**Li above jellium: reading the level from the friction**

Dear colleague,

A friction coefficient for a Li atom moving along the normal $z$ of a jellium surface with $r_s=2$ gives the rate at which its scattering phase changes. Together with populations and densities of states, it fixes the energy, width and slope of the atomic level. The values below are made for this exercise and rounded as data are. Populations and densities are per spin; $\rho_i$ is the density of states projected on the Li level at the Fermi energy.

| Quantity | Inner height | Outer height |
|---|---|---|
| $z_i$ (Å) | 3.0 | 3.5 |
| population $n_i$ | 0.328 | 0.476 |
| $\rho_i$ (1/eV) | 0.468 | 0.944 |
| damping rate $\gamma$ (1/s) | 1.25 × 10¹¹ | not given |

The rate is defined by $\eta=M\gamma$, where the friction force is $-\eta\dot z$ and $M=$ 7.016 amu. The standard errors are 0.003 for each population, 1 % for each density and 6 % for $\gamma$. They are independent, and the heights carry no error.

**The model**

The electrons are independent, both spins feel the same one-electron Hamiltonian $H(z)$, and the temperature is zero. One level, at energy $\varepsilon(z)$ above the Fermi energy, couples to metal states $k$ through $v(z)u_k$, with $u_k$ independent of $z$. The band is wide: the half width $\Delta(z)=\pi v^2\sum_k|u_k|^2\delta(E-E_k)$ does not depend on $E$, and the level shift from the coupling is contained in $\varepsilon$. Energies $E$ are counted from the Fermi energy. Between the two heights I assume $\Delta\propto e^{-\alpha z}$ and a linear $\varepsilon(z)$. The unknowns are $\varepsilon_0$, $\Delta_0$, $\alpha$ and $\varepsilon'$, where the index 0 marks the inner height, 1 the outer one, and a prime means $d/dz$.

**From friction to phase**

Let the atom oscillate with small amplitude $X$ and frequency $\omega$, and put $W=\partial H/\partial z$. The golden rule gives the power absorbed per spin. To lowest order in $\omega$ it is

$$P=\frac{\pi\hbar\omega^2X^2}{2}\int dE\left(-\frac{df}{dE}\right)\mathrm{Tr}\,[W\delta(E-H)W\delta(E-H)].$$

Since friction dissipates $P=\eta\omega^2X^2/2$, the friction per spin is $\pi\hbar$ times the integral.

For a localised change of $H$ and energy-normalised scattering states, the distorted-wave Born formula reads $\partial_zS_{mn}=-2\pi i\langle\psi_m^-|W|\psi_n^+\rangle$. The incoming and the outgoing set each resolve $\delta(E-H)$ in the continuum, so the trace equals $\mathrm{Tr}[\partial_zS^\dagger\partial_zS]/4\pi^2$. Hence, per spin,

$$\eta=\frac{\hbar}{4\pi}\int dE\left(-\frac{df}{dE}\right)\mathrm{Tr}\,[\partial_zS^\dagger\,\partial_zS].$$

In our model one channel scatters at each energy, with

$$S=\frac{E-\varepsilon-i\Delta}{E-\varepsilon+i\Delta}=e^{2i\delta},\qquad \tan\delta=\frac{\Delta}{\varepsilon-E},\qquad 0<\delta<\pi.$$

Therefore $|\partial_zS|^2=4\delta'^2$. At zero temperature, with $\delta$ taken at the Fermi energy and both spins counted,

$$M\gamma=\frac{2\hbar}{\pi}\,\delta'^2,\qquad |\delta'|=\kappa=\sqrt{\frac{\pi M\gamma}{2\hbar}}.$$

Your rate gives $\kappa=$ 0.466 rad/Å.

**Energy and width at each height**

Integrating the level's Lorentzian density up to the Fermi energy gives the Friedel relation $n=\delta/\pi$. The density at the Fermi energy is $\rho=\Delta/[\pi(\varepsilon^2+\Delta^2)]=\sin^2\delta/(\pi\Delta)$. These two relations invert to

$$\Delta_i=\frac{\sin^2(\pi n_i)}{\pi\rho_i},\qquad \varepsilon_i=\frac{\sin(2\pi n_i)}{2\pi\rho_i},\qquad \alpha=\frac{1}{\ell}\ln\frac{\Delta_0}{\Delta_1},$$

with $\ell=z_1-z_0$. At the outer height they give $\Delta_1=$ 0.335 eV and $\varepsilon_1=$ 0.0253 eV.

**The slope and its sign**

Differentiating $\tan\delta=\Delta/\varepsilon$ and using $\Delta'=-\alpha\Delta$, I find

$$\delta'=\frac{\varepsilon\Delta'-\Delta\varepsilon'}{\varepsilon^2+\Delta^2}=-\pi\rho\,(\varepsilon'+\alpha\varepsilon).$$

For constant width, $\alpha=0$, the friction per spin becomes $\pi\hbar\rho^2\varepsilon'^2$. In general, friction fixes $\delta'$ up to its sign, so there are two candidates:

$$\varepsilon'=\mp g-\alpha\varepsilon_0,\qquad g=\frac{\kappa}{\pi\rho_0}.$$

The upper sign belongs to a phase that grows outward. The candidates are -0.557 and 0.077 eV/Å.

The assumed linear level decides between them, because its slope must also equal $(\varepsilon_1-\varepsilon_0)/\ell=$ -0.549 eV/Å. The first candidate differs from this by 0.0073 eV/Å, the second by 0.63 eV/Å. The errors derived below turn these differences into a decision.

The choice between the two candidates is drawn here as two straight lines $\varepsilon(z)$ that start from the same $\varepsilon_0=$ 0.300 eV, with slopes fixed by your $\gamma$ and by the populations and densities; the points are the energies $\varepsilon_0$ and $\varepsilon_1$. The first line falls to 0.02 eV at the outer height, close to the point there, while the second rises to 0.34 eV and misses it clearly.

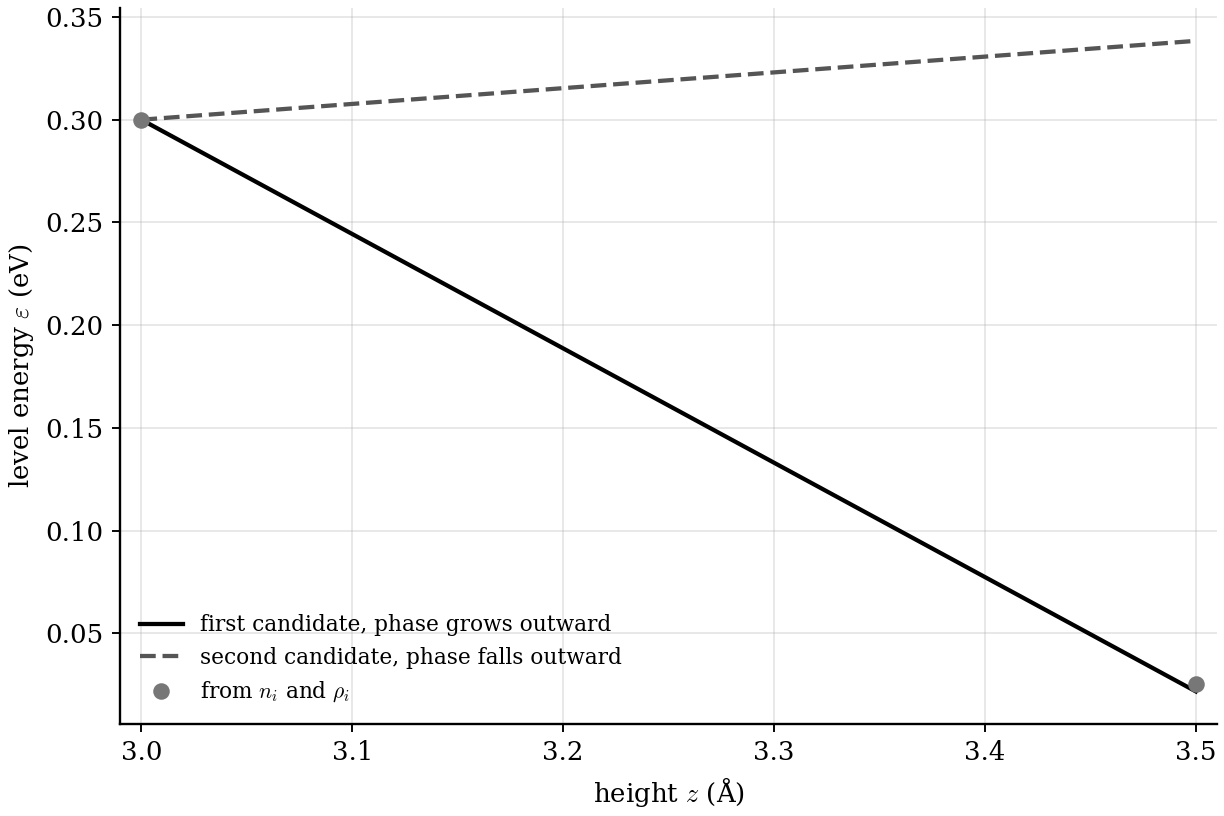

**How the errors carry through**

To first order in the data errors,

$$d\varepsilon_i=\frac{\cos(2\pi n_i)}{\rho_i}\,dn_i-\varepsilon_i\frac{d\rho_i}{\rho_i},\qquad \frac{d\Delta_i}{\Delta_i}=2\pi\cot(\pi n_i)\,dn_i-\frac{d\rho_i}{\rho_i},$$

and $\ell\,d\alpha=d\Delta_0/\Delta_0-d\Delta_1/\Delta_1$. Since $\kappa\propto\sqrt\gamma$, we have $dg/g=d\gamma/2\gamma-d\rho_0/\rho_0$. Inserting these into $d\varepsilon'=-dg-\varepsilon_0\,d\alpha-\alpha\,d\varepsilon_0$ and collecting each datum once gives

$$\begin{aligned}d\varepsilon'={}&-\frac g2\frac{d\gamma}{\gamma}+\left(g+\frac{\varepsilon_0}{\ell}+\alpha\varepsilon_0\right)\frac{d\rho_0}{\rho_0}-\frac{\varepsilon_0}{\ell}\frac{d\rho_1}{\rho_1}\\&-\left[\frac{2\pi\varepsilon_0\cot(\pi n_0)}{\ell}+\frac{\alpha\cos(2\pi n_0)}{\rho_0}\right]dn_0+\frac{2\pi\varepsilon_0\cot(\pi n_1)}{\ell}\,dn_1.\end{aligned}$$

Collecting comes before squaring, since $\alpha$, $\varepsilon_0$ and $g$ share the same data and their errors are correlated. The variance is the sum of the squared terms, each with its standard error inserted.

The same rule applies to the difference between a candidate and the slope from the two heights: subtract $(d\varepsilon_1-d\varepsilon_0)/\ell$ first, then square. For the first candidate this difference has a standard error of 0.018 eV/Å, larger than the difference itself. For the second, the sign of $g$ is reversed in the coefficients. Its standard error is 0.017 eV/Å, and the difference exceeds ten times that. I therefore keep the first candidate: the phase, and with it the population, grows outward at the inner height.

**What your data say**

| Parameter at the inner height | Value | Standard error |
|---|---|---|
| $\varepsilon_0$ (eV) | 0.300 | 0.004 |
| $\Delta_0$ (eV) | 0.500 | 0.008 |
| $\alpha$ (1/Å) | 0.800 | 0.036 |
| $\varepsilon'$ (eV/Å) | -0.557 | 0.017 |

Two consequences follow. First, the narrowing of the level works against its descent. With $\varepsilon_0>0$, a shrinking width lowers the population while the falling level raises it. Had we taken the width as constant, the same friction would have given a slope of -0.317 eV/Å, which misses the term $-\alpha\varepsilon_0=$ -0.240 eV/Å.

Second, the largest share of the error in $\varepsilon'$ comes from $\rho_0$: it contributes 0.012 eV/Å, against 0.0095 eV/Å from $\gamma$. The density enters through $g$, $\alpha$ and $\varepsilon_0$, and its three contributions add with the same sign. 

Yours sincerely,

your theorist